\section*{Peak quality factor of a gyrator-C active inductor and its inversion}

\subsection*{Statement}

\textbf{Model.} Two transconductors with $g_{m1}g_{m2}>0$ connect a port to an internal node that carries a capacitance $C$. The total small-signal conductances are $g_1>0$ at the capacitor node and $g_2>0$ at the port, with the output branches of the cascodes included. All five parameters are independent of frequency, the circuit is linear, and any capacitance at the port has been subtracted from the port admittance. Phasors vary as $e^{+j\omega t}$. With
\begin{equation}
G^2=g_{m1}g_{m2},\qquad Q(\omega)=\frac{\operatorname{Im}Z}{\operatorname{Re}Z}=-\frac{\operatorname{Im}Y}{\operatorname{Re}Y},
\label{def}
\end{equation}
where $Y=1/Z$ is the port admittance, $Q$ is positive for an inductive port.

\textbf{Peak.} The quality factor has a single maximum over frequency,
\begin{equation}
Q_m=\frac{G^2}{2\sqrt{g_1g_2\,(G^2+g_1g_2)}},\qquad
\omega_0C=\sqrt{\frac{g_1\,(G^2+g_1g_2)}{g_2}},
\label{peak}
\end{equation}
and its whole frequency dependence is
\begin{equation}
Q(\omega)=\frac{Q_m}{\cosh\ln(\omega/\omega_0)} .
\label{shape}
\end{equation}

\textbf{Inversion.} Let $R_0=1/Y(0)$ be the port resistance in the limit of zero frequency, and let
\begin{equation}
u=\sqrt{1+Q_m^2}-Q_m .
\label{u}
\end{equation}
If $C$ is known, then $Q_m$, $\omega_0$ and $R_0$ fix the other parameters:
\begin{equation}
g_1=\omega_0C\,u,\qquad g_2=\frac{u^2}{R_0},\qquad G^2=\frac{2Q_m\,\omega_0C\,u^2}{R_0}.
\label{inv}
\end{equation}

\textbf{Errors.} Let $\delta_Q,\delta_0,\delta_R,\delta_C$ be small relative errors of $Q_m,\omega_0,R_0,C$, and let $a=Q_m/\sqrt{1+Q_m^2}$. To first order the relative errors of the inferred parameters are
\begin{equation}
\begin{aligned}
\delta_{g_1}&=\delta_0+\delta_C-a\,\delta_Q,\\
\delta_{g_2}&=-\delta_R-2a\,\delta_Q,\\
\delta_{G^2}&=\delta_0+\delta_C-\delta_R+(1-2a)\,\delta_Q .
\end{aligned}
\label{err}
\end{equation}

\subsection*{Data}

The following readings for a cascoded 180 nm CMOS gyrator are made up for this exercise and rounded as data are. The frequencies $f_a<f_b$ are those at which $Q$ equals half of the peak value read. The stated errors are relative standard errors, taken as independent; errors in reading the flanks of the curve are counted in those of $f_a$ and $f_b$.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Relative error\\ \hline
Peak quality factor $Q_m$ & 24.6 & 2\,\%\\
Lower half-peak frequency $f_a$ & 0.430 GHz & 1\,\%\\
Upper half-peak frequency $f_b$ & 5.90 GHz & 1\,\%\\
Zero-frequency resistance $R_0$ & 20.5 $\Omega$ & 1\,\%\\
Node capacitance $C$ & 100 fF & 3\,\%
\end{tabular}
\end{center}

The task is to find $g_1$, $g_2$ and $G$, with their errors.

\subsection*{Evaluation}

\textbf{Peak frequency.} Equation \eqref{shape} is even in $\ln(\omega/\omega_0)$. Two frequencies with equal $Q$ therefore lie symmetrically about the peak on a logarithmic scale, and
\begin{equation}
f_0=\sqrt{f_af_b}.
\label{geo}
\end{equation}
This gives $f_0=$ 1.59 GHz and $\omega_0C=$ 1.00 mS. An error in the peak value shifts the half level, but it moves $\ln f_a$ and $\ln f_b$ by opposite amounts and cancels in \eqref{geo}. 

\textbf{Test of the model.} At half the peak, $\cosh\ln(f/f_0)=2$, so the model demands
\begin{equation}
\frac{f_b}{f_a}=(2+\sqrt3)^2 ,
\label{ratio}
\end{equation}
whatever the values of its parameters. The right-hand side is 13.93, and the data give 13.72. The logarithm of their quotient, data over model, is −0.015. Its standard error follows from the two frequency errors and from the error of the half level,
\begin{equation}
\sigma_{\rm ratio}=\sqrt{2\sigma_f^2+\tfrac{16}{3}\sigma_Q^2},
\label{ratioerr}
\end{equation}
which is 0.048. The deviation lies within one standard error, so the readings are compatible with the model in this respect.

The plot below shows the quality factor \eqref{shape} against frequency on a logarithmic scale, with $Q_m=$ 24.6 and $f_0=$ 1.59 GHz held fixed, together with the two half-peak readings. The curve is symmetric about $f_0$, and both readings lie close to its crossings with the half level.

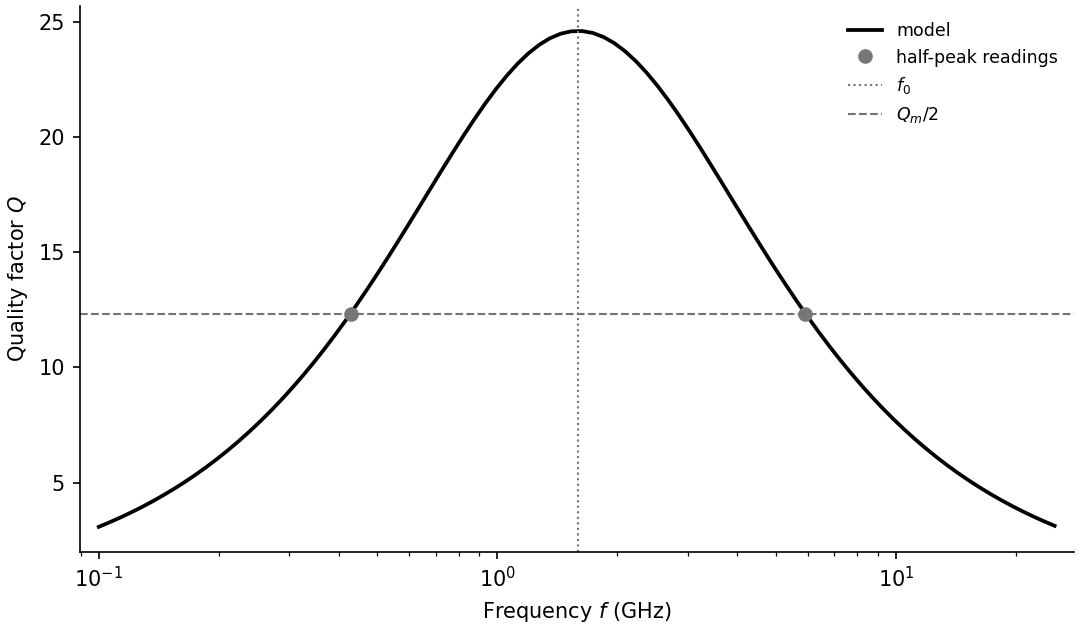

\textbf{Parameters.} From \eqref{u}, $u=$ 0.02032. Equation \eqref{inv} then yields
\begin{itemize}
\item $g_1=$ 20.3 $\mu$S at the capacitor node,
\item $g_2=$ 20.1 $\mu$S at the port,
\item $G=\sqrt{g_{m1}g_{m2}}=$ 0.996 mS.
\end{itemize}

\textbf{Their errors.} By \eqref{geo}, $\delta_0$ is the mean of two independent frequency errors, so its variance is $\sigma_f^2/2$. With \eqref{err},
\begin{equation}
\begin{aligned}
\sigma_{g_1}^2&=\tfrac12\sigma_f^2+\sigma_C^2+a^2\sigma_Q^2,\\
\sigma_{g_2}^2&=\sigma_R^2+4a^2\sigma_Q^2,\\
\sigma_G^2&=\tfrac14\left[\tfrac12\sigma_f^2+\sigma_C^2+\sigma_R^2+(1-2a)^2\sigma_Q^2\right].
\end{aligned}
\label{var}
\end{equation}
The factor $1/4$ arises because $\delta_G=\delta_{G^2}/2$. The relative standard errors are 3.7\,\% for $g_1$, 4.1\,\% for $g_2$ and 1.9\,\% for $G$. In absolute terms they are 0.75 $\mu$S, 0.83 $\mu$S and 0.019 mS. The capacitance contributes most to the error of $g_1$, and the peak quality factor contributes most to that of $g_2$.

The linear step can be checked on $g_2$, where $\delta_Q$ has its largest coefficient. If $Q_m$ is raised by one standard error and \eqref{inv} is evaluated again, $g_2$ changes by −3.88\,\%; the linear term $-2a\sigma_Q$ is −4.00\,\%.

\textbf{Correlation.} The errors of $g_1$ and $g_2$ share $\delta_Q$. Their covariance is $2a^2\sigma_Q^2$, and their correlation coefficient is 0.53. Correlations matter for combinations of the parameters. The loss ratio $p=g_1g_2/G^2$, for instance, has by \eqref{err} the error
\begin{equation}
\delta_p=\delta_{g_1}+\delta_{g_2}-\delta_{G^2}=-(1+a)\,\delta_Q ,
\label{perr}
\end{equation}
from which frequency, capacitance and resistance have dropped out. Its standard error is 4.0\,\%. Adding the variances of $g_1$, $g_2$ and $G^2$ as if they were independent would give the larger value 6.7\,\%.

\textbf{What the port cannot tell.} The admittance can be written
\begin{equation}
Y=g_2+\frac{1}{r+j\omega L},\qquad r=\frac{g_1}{G^2},\qquad L=\frac{C}{G^2}.
\label{equiv}
\end{equation}
Multiplying $g_1$, $G^2$ and $C$ by a common factor leaves $Y$ unchanged. Port data without a value of $C$ thus determine $g_2$, $r$ and $L$, but not $g_1$ and $G$ separately. Nor do they separate $g_{m1}$ from $g_{m2}$, which enter through their product. The inductance is
\begin{equation}
L=\frac{R_0}{2Q_m\,\omega_0u^2},
\label{ind}
\end{equation}
here 101 nH. The error of $C$ does not enter it, and its relative standard error is 2.3\,\%.

\subsection*{Proofs}

\textbf{Admittance.} Let $v$ be the port voltage, $i$ the current into the port and $v_1$ the voltage of the capacitor node. One transconductor feeds the current $g_{m1}v$ into the capacitor node; the other draws $g_{m2}v_1$ from the port node. Kirchhoff's current law at the two nodes reads
\begin{equation}
(g_1+j\omega C)\,v_1=g_{m1}v,\qquad i=g_2v+g_{m2}v_1 .
\label{kcl}
\end{equation}
Eliminating $v_1$ gives
\begin{equation}
Y=\frac iv=g_2+\frac{G^2}{g_1+j\omega C}.
\label{Y}
\end{equation}
Division of numerator and denominator of the last term by $G^2$ gives \eqref{equiv}.

\textbf{Peak and shape.} Put $x=\omega C$. The real and imaginary parts of \eqref{Y} are
\begin{equation}
\operatorname{Re}Y=g_2+\frac{G^2g_1}{g_1^2+x^2},\qquad
\operatorname{Im}Y=-\frac{G^2x}{g_1^2+x^2},
\label{parts}
\end{equation}
so that
\begin{equation}
Q=\frac{G^2x}{g_2x^2+g_1(G^2+g_1g_2)}
=\frac{G^2}{g_2\,(x+x_0^2/x)},\qquad x_0^2=\frac{g_1(G^2+g_1g_2)}{g_2}.
\label{Qx}
\end{equation}
With $x=x_0e^{t}$ the bracket becomes $x+x_0^2/x=2x_0\cosh t$, and
\begin{equation}
Q=\frac{G^2}{2g_2x_0\cosh t}.
\label{Qt}
\end{equation}
Since $\cosh t$ has its single minimum, 1, at $t=0$, $Q$ has its single maximum at $x=x_0$. Its value is $G^2/(2g_2x_0)$, and inserting $x_0$ gives \eqref{peak}. As $t=\ln(\omega/\omega_0)$, equation \eqref{Qt} is \eqref{shape}.

\textbf{Inversion.} In terms of $p=g_1g_2/G^2$, equation \eqref{peak} becomes
\begin{equation}
Q_m=\frac{1}{2\sqrt{p(1+p)}},\qquad \omega_0C=g_1\sqrt{\frac{1+p}{p}} .
\label{pform}
\end{equation}
Hence
\begin{equation}
1+Q_m^2=\frac{(1+2p)^2}{4p(1+p)}=(1+2p)^2Q_m^2 ,
\end{equation}
and the positive root gives
\begin{equation}
u=2pQ_m=\sqrt{\frac{p}{1+p}} .
\label{up}
\end{equation}
The second relation in \eqref{pform} is therefore $\omega_0C=g_1/u$, which is the first of \eqref{inv}. At zero frequency, \eqref{Y} gives
\begin{equation}
R_0=\frac{g_1}{G^2+g_1g_2}=\frac{1}{g_2}\,\frac{p}{1+p}=\frac{u^2}{g_2},
\end{equation}
which is the second. Finally, $p=u/(2Q_m)$ from \eqref{up}, so
\begin{equation}
G^2=\frac{g_1g_2}{p}=\frac{2Q_m\,g_1g_2}{u}=\frac{2Q_m\,\omega_0C\,u^2}{R_0},
\end{equation}
which is the third. Dividing $C$ by this expression gives \eqref{ind}.

\textbf{Errors.} Differentiation of \eqref{u} gives
\begin{equation}
\frac{du}{dQ_m}=\frac{Q_m}{\sqrt{1+Q_m^2}}-1=-\frac{u}{\sqrt{1+Q_m^2}},
\qquad d\ln u=-a\,d\ln Q_m .
\label{du}
\end{equation}
Taking the logarithmic differentials of the three expressions in \eqref{inv} and inserting \eqref{du} gives \eqref{err}. The variances \eqref{var} follow because the errors of the readings are independent. In the same way, \eqref{ind} gives $\delta_L=\delta_R-\delta_0-(1-2a)\delta_Q$.

For \eqref{ratioerr}, let the peak be read too high by the relative amount $\delta_Q$. The half level is then $(1+\delta_Q)Q_m/2$, with $Q_m$ the true peak, and the crossings satisfy $\cosh t=2/(1+\delta_Q)$. At $\delta_Q=0$, $\sinh t=\sqrt3$, so to first order $t$ changes by $-2\delta_Q/\sqrt3$ and $\ln(f_b/f_a)=2t$ by $-4\delta_Q/\sqrt3$. Squaring this coefficient and adding the two independent frequency variances gives \eqref{ratioerr}.